# Closure and the Unsöld approximation: bracketing the polarisability of hydrogen

Let $H=H_0+V$, with $V$ Hermitian, and let $H_0$ have a complete orthonormal set of eigenstates $|n\rangle$ with energies $E_n$. The state under study, $|0\rangle$, is normalised, nondegenerate and separated from the rest of the spectrum by a nonzero gap. Write

$$V_{n0}=\langle n|V|0\rangle,\qquad \Delta_n=E_n-E_0,\qquad \langle A\rangle=\langle 0|A|0\rangle .$$

Rayleigh–Schrödinger perturbation theory gives the second-order energy shift

$$E^{(2)}=-\sum_n{}'\,\frac{|V_{n0}|^2}{\Delta_n}. \tag{1}$$

The prime omits $n=0$, and each sum includes an integral over the continuum if $H_0$ has one. We assume that $\langle V^2\rangle$ is finite and that $V|0\rangle$ is not a multiple of $|0\rangle$, so that some of the numerators are nonzero.

## Problem 1. Sum the numerators

Express $S_0=\sum_n'|V_{n0}|^2$ through expectation values in the state $|0\rangle$.

> **Predict.** Adding a real constant to $V$ leaves every $V_{n0}$ with $n\ne0$ unchanged. Can $S_0$ then equal $\langle V^2\rangle$ for every $V$?

**Solution.** Completeness is expressed by the closure relation

$$\sum_n|n\rangle\langle n|=1,$$

in which the term $n=0$ is present. Since $V$ is Hermitian, $|V_{n0}|^2=\langle0|V|n\rangle\langle n|V|0\rangle$. Add the missing term to the sum, apply closure, and subtract that term again:

$$S_0=\sum_n\langle0|V|n\rangle\langle n|V|0\rangle-|V_{00}|^2=\langle V^2\rangle-\langle V\rangle^2. \tag{2}$$

The numerators add up to the variance of $V$ in the unperturbed state. A constant added to $V$ changes $\langle V^2\rangle$ and $\langle V\rangle^2$ by the same amount, so the subtraction supplies the invariance that $\langle V^2\rangle$ lacks. No other eigenstate appears on the right of (2).

## Problem 2. Use one denominator for all states

Replace every $\Delta_n$ in (1) by a single constant $\Delta$. Find the resulting shift, and find the value of $\Delta$ for which it equals (1).

**Solution.** The common denominator comes out of the sum, and (2) does the rest:

$$E^{(2)}_{\mathrm U}(\Delta)=-\frac{\langle V^2\rangle-\langle V\rangle^2}{\Delta}. \tag{3}$$

This is the **Unsöld approximation**. To identify the constant, introduce the weights

$$p_n=\frac{|V_{n0}|^2}{S_0},\qquad p_n\ge0,\qquad \sum_n{}'p_n=1 .$$

> **Predict.** Which average of the $\Delta_n$ makes (3) agree with (1): the arithmetic, the geometric or the harmonic mean?

Equation (1) reads $E^{(2)}=-S_0\sum_n'p_n/\Delta_n$. It agrees with (3) when $\Delta$ is the weighted harmonic mean $\Delta_h$, defined by

$$\frac1{\Delta_h}=\sum_n{}'\,\frac{p_n}{\Delta_n}. \tag{4}$$

For any other choice, the ratio of the approximation to the full sum is $E^{(2)}_{\mathrm U}/E^{(2)}=\Delta_h/\Delta$. Evaluating (4) is the same work as evaluating (1), so the next step is to enclose $\Delta_h$ between quantities that need no summation.

For a ground state every $\Delta_n$ is positive, so $\Delta_h$ is positive and $E^{(2)}$ is negative. For an excited state the denominators can have both signs. Take a state coupled with equal weights to two levels, at $\Delta_n=+\delta$ and $\Delta_n=-\delta$. The two terms of (1) cancel although $S_0>0$, and no finite $\Delta$ reproduces the result. From here on, $|0\rangle$ is the ground state.

## Problem 3. Turn the estimate into a bound

Define the **lowest allowed gap** $\Delta_g$ as the greatest lower bound of those $\Delta_n$ for which $V_{n0}\ne0$ and $n\ne0$. Compare $S_0/\Delta_g$ with $|E^{(2)}|$.

> **Predict.** Each denominator is replaced by one that is no larger. Does the magnitude of the shift come out too large or too small?

**Solution.** Subtract term by term:

$$\frac{S_0}{\Delta_g}-|E^{(2)}|=\sum_n{}'\,|V_{n0}|^2\,\frac{\Delta_n-\Delta_g}{\Delta_n\Delta_g}.$$

A state with $V_{n0}=0$ contributes nothing, wherever it lies. Each remaining state has $\Delta_n\ge\Delta_g>0$, so no term on the right is negative. Therefore

$$|E^{(2)}|\le\frac{\langle V^2\rangle-\langle V\rangle^2}{\Delta_g}. \tag{5}$$

Equality holds when all the weight lies at the excitation energy $\Delta_g$; any weight above it makes the inequality strict. Because the shift is negative, this upper bound on its magnitude is a lower bound on $E^{(2)}$ itself.

A positive denominator smaller than $\Delta_g$ also gives a valid upper bound, but a weaker one. A selection rule that removes the first excited level from the sum therefore improves the bound.

## Problem 4. Find the arithmetic mean from a sum rule

Consider one particle of mass $m$ with $H_0=\mathbf p^2/2m+U(\mathbf r)$. Let $V(\mathbf r)$ be a smooth real function of position with finite $\langle|\nabla V|^2\rangle$. Evaluate $S_1=\sum_n'\Delta_n|V_{n0}|^2$, and from it the arithmetic mean $\Delta_a=\sum_n'p_n\Delta_n$.

> **Predict.** Which operator, placed between the two factors of $V$, produces the factor $\Delta_n$ before closure is applied?

**Solution.** The operator is $H_0-E_0$, which multiplies $|n\rangle$ by $\Delta_n$. The term $n=0$ now vanishes by itself, so closure gives

$$S_1=\langle V(H_0-E_0)V\rangle .$$

Expand the double commutator, $[V,[H_0,V]]=2VH_0V-V^2H_0-H_0V^2$. In the ground-state expectation value each of the last two terms gives $-E_0\langle V^2\rangle$, so $\langle[V,[H_0,V]]\rangle=2S_1$.

The potential $U$ commutes with $V$, and the kinetic energy gives

$$[H_0,V]=-\frac{\hbar^2}{2m}\left(\nabla^2V+2\nabla V\cdot\nabla\right),\qquad [V,[H_0,V]]=\frac{\hbar^2}{m}|\nabla V|^2 .$$

Hence

$$S_1=\frac{\hbar^2}{2m}\langle|\nabla V|^2\rangle,\qquad \Delta_a=\frac{S_1}{S_0}. \tag{6}$$

Like $S_0$, the mean $\Delta_a$ is fixed by the ground-state wave function. For $V$ proportional to one Cartesian coordinate, the first relation in (6) is the Thomas–Reiche–Kuhn sum rule.

## Problem 5. Bound the shift from the other side

Show that the choice $\Delta=\Delta_a$ in (3) also gives a bound.

> **Predict.** For positive $x$, the curve $1/x$ lies on or above each of its tangents. If $1/\Delta_n$ is replaced by a linear function of $\Delta_n$, which two sums are needed, and which way does the inequality point?

**Solution.** The sums are $S_0$ and $S_1$, and the bound is a lower one. For positive $x$ and $D$,

$$\frac1x=\frac2D-\frac{x}{D^2}+\frac{(x-D)^2}{xD^2},$$

as expanding the square confirms. The first two terms form the tangent at $x=D$. Put $x=\Delta_n$, multiply by $|V_{n0}|^2$ and sum:

$$|E^{(2)}|=\frac{2S_0}{D}-\frac{S_1}{D^2}+\sum_n{}'\,|V_{n0}|^2\,\frac{(\Delta_n-D)^2}{\Delta_nD^2}.$$

The last sum is non-negative, so dropping it leaves a lower bound for each $D$. The derivative of that bound with respect to $D$ is $2(S_1-S_0D)/D^3$. It changes from positive to negative at $D=S_1/S_0=\Delta_a$, where the bound takes its largest value, $S_0^2/S_1=S_0/\Delta_a$.

Together with (5), this gives the bracket

$$\frac{S_0}{\Delta_a}\le|E^{(2)}|\le\frac{S_0}{\Delta_g},\qquad\text{that is,}\qquad \Delta_g\le\Delta_h\le\Delta_a. \tag{7}$$

Both ends are values of the Unsöld formula (3) in magnitude. They coincide when all the weight lies at a single excitation energy.

## Problem 6. Check the bracket on an oscillator

Take $H_0=p^2/2m+m\omega^2x^2/2$ and $V=\lambda x^2$, with $\lambda>0$. Evaluate both ends of (7) and compare them with the ground-state energy of $H$.

> **Predict.** The first excited level lies $\hbar\omega$ above the ground state. Is this the lowest allowed gap?

**Solution.** The ground-state density is a Gaussian with $\langle x^2\rangle=\ell^2=\hbar/2m\omega$ and $\langle x^4\rangle=3\ell^4$. Equations (2) and (6) give

$$S_0=\lambda^2(3\ell^4-\ell^4)=2\lambda^2\ell^4,\qquad S_1=\frac{2\hbar^2\lambda^2\ell^2}{m},\qquad \Delta_a=\frac{\hbar^2}{m\ell^2}=2\hbar\omega .$$

The function $x^2\psi_0$ is an even quadratic polynomial times the ground-state Gaussian, so it is a combination of the oscillator states $n=0$ and $n=2$. The level $n=1$ carries no weight, and $\Delta_g=2\hbar\omega$. The bracket closes:

$$E^{(2)}=-\frac{2\lambda^2\ell^4}{2\hbar\omega}=-\frac{\hbar\lambda^2}{4m^2\omega^3}.$$

The full Hamiltonian is an oscillator of frequency $\sqrt{\omega^2+2\lambda/m}$. Expanding its ground-state energy in powers of $\lambda$ gives

$$\frac\hbar2\sqrt{\omega^2+\frac{2\lambda}{m}}=\frac{\hbar\omega}{2}+\frac{\hbar\lambda}{2m\omega}-\frac{\hbar\lambda^2}{4m^2\omega^3}+\dots,$$

with the same second-order term. Using $\hbar\omega$ in (5) would have given a bound twice as large.

## Problem 7. Bracket the polarisability of hydrogen

Model the atom as a nonrelativistic, spinless electron of charge $-e$ bound to a fixed point proton. A static uniform field $F$ along $z$ adds $V=eFz$. The polarisability $\alpha$ is defined by the second-order term of the perturbation series,

$$E^{(2)}=-\tfrac12\alpha F^2 .$$

Use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in Bohr radii $a_0$, energies in hartrees $E_h$, and $\alpha$ in units of $4\pi\varepsilon_0a_0^3$. The bound levels lie at $-1/(2N^2)$, with principal quantum number $N$. The ground state is $\psi_0=e^{-r}/\sqrt\pi$, and its ionisation energy is $I=1/2$.

Find the Unsöld values of $\alpha$ for $\Delta=\Delta_g$ and for $\Delta=I$.

**Solution.** The radial moments of the ground state are

$$\langle r^k\rangle=4\int_0^\infty r^{k+2}e^{-2r}\,dr=\frac{(k+2)!}{2^{k+1}},$$

so $\langle r^2\rangle=3$ and $\langle r^3\rangle=15/2$. Spherical symmetry gives $\langle z\rangle=0$ and $\langle z^2\rangle=\langle r^2\rangle/3=1$. Thus $S_0=F^2$, and (1) and (3) become

$$\alpha=2\sum_n{}'\,\frac{|z_{n0}|^2}{\Delta_n},\qquad \alpha_{\mathrm U}(\Delta)=\frac{2\langle z^2\rangle}{\Delta}=\frac2\Delta. \tag{8}$$

> **Predict.** Which states does $z$ reach from the ground state, and which of them lies lowest?

The function $z\psi_0$ has the angular dependence $\cos\theta$. By the orthogonality of spherical harmonics, the weight lies on states with $l=1$ and $m_l=0$. The lowest is $\psi_{2p}=r e^{-r/2}\cos\theta/(4\sqrt{2\pi})$, with matrix element

$$z_{2p,0}=\frac{1}{4\sqrt2\,\pi}\cdot\frac{4\pi}{3}\int_0^\infty r^4e^{-3r/2}\,dr=\frac{2^7\sqrt2}{3^5}. \tag{9}$$

This is nonzero, so $\Delta_g=1/2-1/8=3/8$, and (5) gives

$$\alpha\le\frac{2}{3/8}=\frac{16}{3}.$$

The choice $\Delta=I$ gives $\alpha_{\mathrm U}=4$.

> **Predict.** Is the value 4 a bound too? Work out $\Delta_a$ before deciding.

Since $|\nabla V|^2=F^2$, equation (6) gives $S_1=F^2/2$ and $\Delta_a=1/2$. For this state and this perturbation, the arithmetic mean equals the ionisation energy. By (7), the value 4 is a lower bound:

$$4\le\alpha\le\frac{16}{3}. \tag{10}$$

Every bound level has an excitation energy $\tfrac12(1-1/N^2)$ below $I$. A weighted mean of these energies cannot reach $I$, so the continuum must carry part of the weight. Closure has included that part without using a continuum wave function.

## Problem 8. Narrow the bracket

Keep the $2p$ term of (8) as it stands, and apply closure to the remaining states. What bounds follow?

> **Predict.** Once the $2p$ term is removed, what total weight is left, and how low can the remaining denominators be?

**Solution.** By (9), the $2p$ state has the weight $w=|z_{2p,0}|^2=2^{15}/3^{10}$, which is 0.555. It contributes $2w/(3/8)=16w/3$ to $\alpha$, which is 2.96.

Subtract its share from the two sum rules. With a double prime omitting both the ground state and the $2p$ state,

$$\sum_n{}''\,|z_{n0}|^2=1-w,\qquad \sum_n{}''\,\Delta_n|z_{n0}|^2=\frac12-\frac{3w}{8}.$$

The other states with $N=2$ carry no weight. The remaining denominators are therefore at least as large as the excitation energy of $N=3$, which is $\tfrac12(1-\tfrac19)=4/9$.

The proofs in Problems 3 and 5 rest on non-negative weights and positive denominators, so they hold for the remainder separately:

$$\frac{16w}{3}+\frac{2(1-w)^2}{\frac12-\frac{3w}{8}}\le\alpha\le\frac{16w}{3}+\frac92(1-w). \tag{11}$$

The lower bound is now 4.32 and the upper bound 4.96. One matrix element has reduced the width of the bracket from 1.33 to 0.646.

## Problem 9. Evaluate the full sum and compare

Find $\alpha$ for hydrogen without replacing any denominator, and determine $\Delta_h$. Compare the bounds with the result, and give the second-order shift in a field of 1 V/nm.

> **Predict.** Suppose a normalisable function $\chi$ satisfies $(H_0-E_0)\chi=z\psi_0$. What happens to the denominators in (8)?

**Solution.** Projecting this equation on $\langle n|$ gives $\Delta_n\langle n|\chi\rangle=z_{n0}$. The denominators cancel, and closure applies once more:

$$\alpha=2\sum_n{}'\,\langle0|z|n\rangle\langle n|\chi\rangle=2\langle0|z|\chi\rangle .$$

The term $n=0$ could be added freely because $\langle z\rangle=0$.

To find $\chi$, write it as $f\psi_0$. With $H_0=-\tfrac12\nabla^2-1/r$ and $\nabla\psi_0=-\hat{\mathbf r}\,\psi_0$,

$$(H_0-E_0)f\psi_0=\left(-\tfrac12\nabla^2f+\frac{\partial f}{\partial r}\right)\psi_0 .$$

Setting $f=g(r)\cos\theta$ leaves the radial equation

$$-\frac12\left(g''+\frac{2g'}{r}-\frac{2g}{r^2}\right)+g'=r .$$

> **Predict.** The right side is linear in $r$, and $g$ should vanish at the origin. Which polynomial would you try?

With $g=Ar+Br^2$, the left side becomes $A-2B+2Br$. Hence $B=1/2$ and $A=1$. The function $\chi=(1+r/2)\,z\psi_0$ is normalisable, and the angular average of $\cos^2\theta$ is $1/3$, so

$$\alpha=\frac23\left(\langle r^2\rangle+\frac12\langle r^3\rangle\right)=\frac23\left(3+\frac{15}{4}\right)=\frac92. \tag{12}$$

By (8), the denominator that reproduces this value is $\Delta_h=2/\alpha=4/9$. It obeys the ordering (7), since $3/8<4/9<1/2$.

The Unsöld curve $\alpha_{\mathrm U}=2/\Delta$ in the figure falls through the full value $9/2$ at $\Delta_h$, on its way from the upper bound $16/3$ at $\Delta_g$ to the lower bound 4 at $\Delta_a$. The other two curves are the tangent bounds of Problem 5 for hydrogen, plotted against $D$, and they stay below $9/2$ for every $D$. The bound for the whole sum peaks at $D=\Delta_a$, where it meets the Unsöld curve; keeping the $2p$ term and bounding only the remainder raises the peak to 4.32.

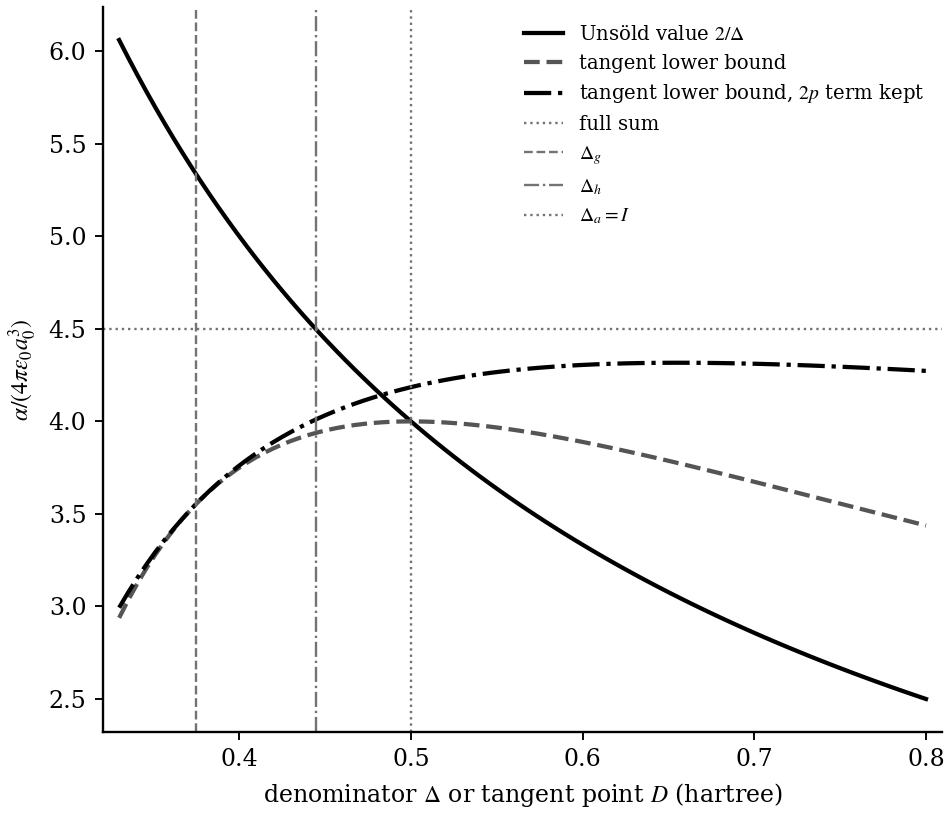

In the table, each value of $\alpha$ is listed with the single denominator that yields it through (8).

| Method | Denominator (eV) | $\alpha/(4\pi\varepsilon_0a_0^3)$ | Deviation from (12), % |
|---|---|---|---|
| Closure with $\Delta=\Delta_g$, upper bound | 10.2 | 5.33 | 18.5 |
| $2p$ term kept, upper bound | 11.0 | 4.96 | 10.3 |
| Full second-order sum | 12.1 | 4.50 | 0 |
| $2p$ term kept, lower bound | 12.6 | 4.32 | −4.07 |
| Closure with $\Delta=I$, lower bound | 13.6 | 4 | −11.1 |

Restoring the units, (3) reads $E^{(2)}_{\mathrm U}=-(eFa_0)^2/\Delta$. At 1 V/nm, closure confines the second-order shift between −0.274 meV and −0.206 meV, and (12) gives −0.232 meV.

For the polarisability volume $\alpha/4\pi\varepsilon_0$ of hydrogen, the lowest allowed gap gives the upper bound $\tfrac{16}{3}a_0^3$, or 0.790 Å³. The ionisation energy gives the lower bound $4a_0^3$, or 0.593 Å³. The full second-order sum lies between them at $\tfrac92a_0^3$, or 0.667 Å³.